# Cutting off the Airy kernel: a wrong tail estimate and its repair

I assume scalar, incoherent imaging through a uniform, aberration-free circular pupil, in focus, with lengths measured at the wafer. The image is the mask's intensity transmission convolved with the unit-area Airy kernel

$$h(r)=\frac{J_1^2(kr)}{\pi r^2},\qquad k=\frac{2\pi\,\mathrm{NA}}{\lambda},$$

where $J_n$ is a Bessel function. A clear field then has intensity 1. If I set $h=0$ beyond radius $R$ without renormalising, the clear field loses the fraction

$$\varepsilon=\int_R^\infty h\,2\pi r\,dr=2\int_V^\infty\frac{J_1^2(v)}{v}\,dv,\qquad V=kR.\tag{1}$$

My setting is dry ArF imaging with $\lambda$ = 193 nm, NA = 0.75 and $R$ = 1.5 µm, so $V$ = 36.6.

## The wrong attempt

This attempt gives a wrong answer. For $v\gg1$,

$$J_1(v)=\sqrt{\frac{2}{\pi v}}\cos\left(v-\frac{3\pi}{4}\right)+O(v^{-3/2}).\tag{2}$$

I describe the rings by the curve through their peaks,

$$J_1^2(v)\to\frac{2}{\pi v}\qquad\text{(wrong)},\tag{3}$$

and insert this in (1):

$$\varepsilon_{\rm wrong}=\frac{4}{\pi}\int_V^\infty\frac{dv}{v^2}=\frac{4}{\pi V}=\frac{2\lambda}{\pi^2\,\mathrm{NA}\,R}.$$

In my setting this is 3.48%.

## The symptom

The kept and dropped fractions must add to 1. Integrating $2J_1^2(v)/v$ numerically from 0 to $V$, with no asymptotic form, I find that the kernel keeps 98.25%. Adding my tail gives 101.72%: I have counted more light than the kernel contains.

## The faulty line

Line (3) sets the squared cosine to 1, giving the dark rings the brightness of the peaks. Squaring (2) actually gives

$$J_1^2(v)=\frac{1-\sin 2v}{\pi v}+O(v^{-2}).$$

The numerator oscillates about its mean of 1 and peaks at twice that value. I used its maximum where the integral needs its mean.

## The mended derivation

Keeping the oscillation in (1),

$$\varepsilon=\frac{2}{\pi V}-\frac{2}{\pi}\int_V^\infty\frac{\sin 2v}{v^2}\,dv+O(V^{-2}).$$

Integration by parts gives

$$\int_V^\infty\frac{\sin 2v}{v^2}\,dv=\left[-\frac{\cos 2v}{2v^2}\right]_V^\infty-\int_V^\infty\frac{\cos 2v}{v^3}\,dv.$$

Each term on the right is at most $V^{-2}/2$ in magnitude. Hence, for $R\gg\lambda/\mathrm{NA}$,

$$\boxed{\varepsilon\simeq\frac{2}{\pi V}=\frac{\lambda}{\pi^2\,\mathrm{NA}\,R}}\tag{4}$$

I check this independently. The relations $J_0'=-J_1$ and $J_1'=J_0-J_1/v$ imply $(J_0^2+J_1^2)'=-2J_1^2/v$. Both functions vanish at infinity, so (1) has the closed form

$$\varepsilon=J_0^2(V)+J_1^2(V).\tag{5}$$

At $V=0$ this equals 1, confirming the normalisation. In my setting it adds to the kept fraction to give 1, so the symptom is gone.

## The size of the error

| Calculation | Dropped clear-field intensity |
|---|---|
| Peak envelope (wrong) | 3.48% |
| Averaged rings, (4) | 1.74% |
| Closed form, (5) | 1.75% |

The slip doubles the leading term. Against (5), it overstates the loss by a factor of 1.98, or 1.72 percentage points of the clear field.

Inverting (4) for an allowed loss $\varepsilon_0\ll1$ gives

$$R\simeq\frac{\lambda}{\pi^2\,\mathrm{NA}\,\varepsilon_0},$$

so the required range grows inversely with the allowed error. For $\varepsilon_0$ = 1% I need about 2.61 µm. The wrong estimate would demand 5.21 µm, twice the radius and four times the kernel area.

Inverting (4) amounts to finding where the loss falls to $\varepsilon_0$ in the plot of $\varepsilon$ against $R$, drawn for $\lambda$ = 193 nm and NA = 0.75. The closed form (5) ripples about the averaged-ring line (4) and settles onto it as $R$ grows. The peak envelope stays a factor of 2 above that line, so it reaches the allowed 1% only at 5.21 µm instead of 2.61 µm.

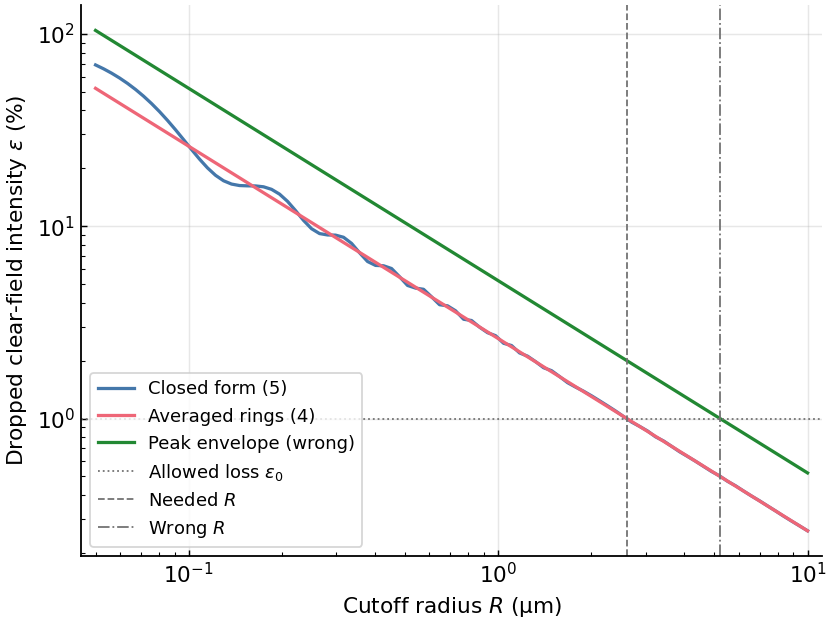

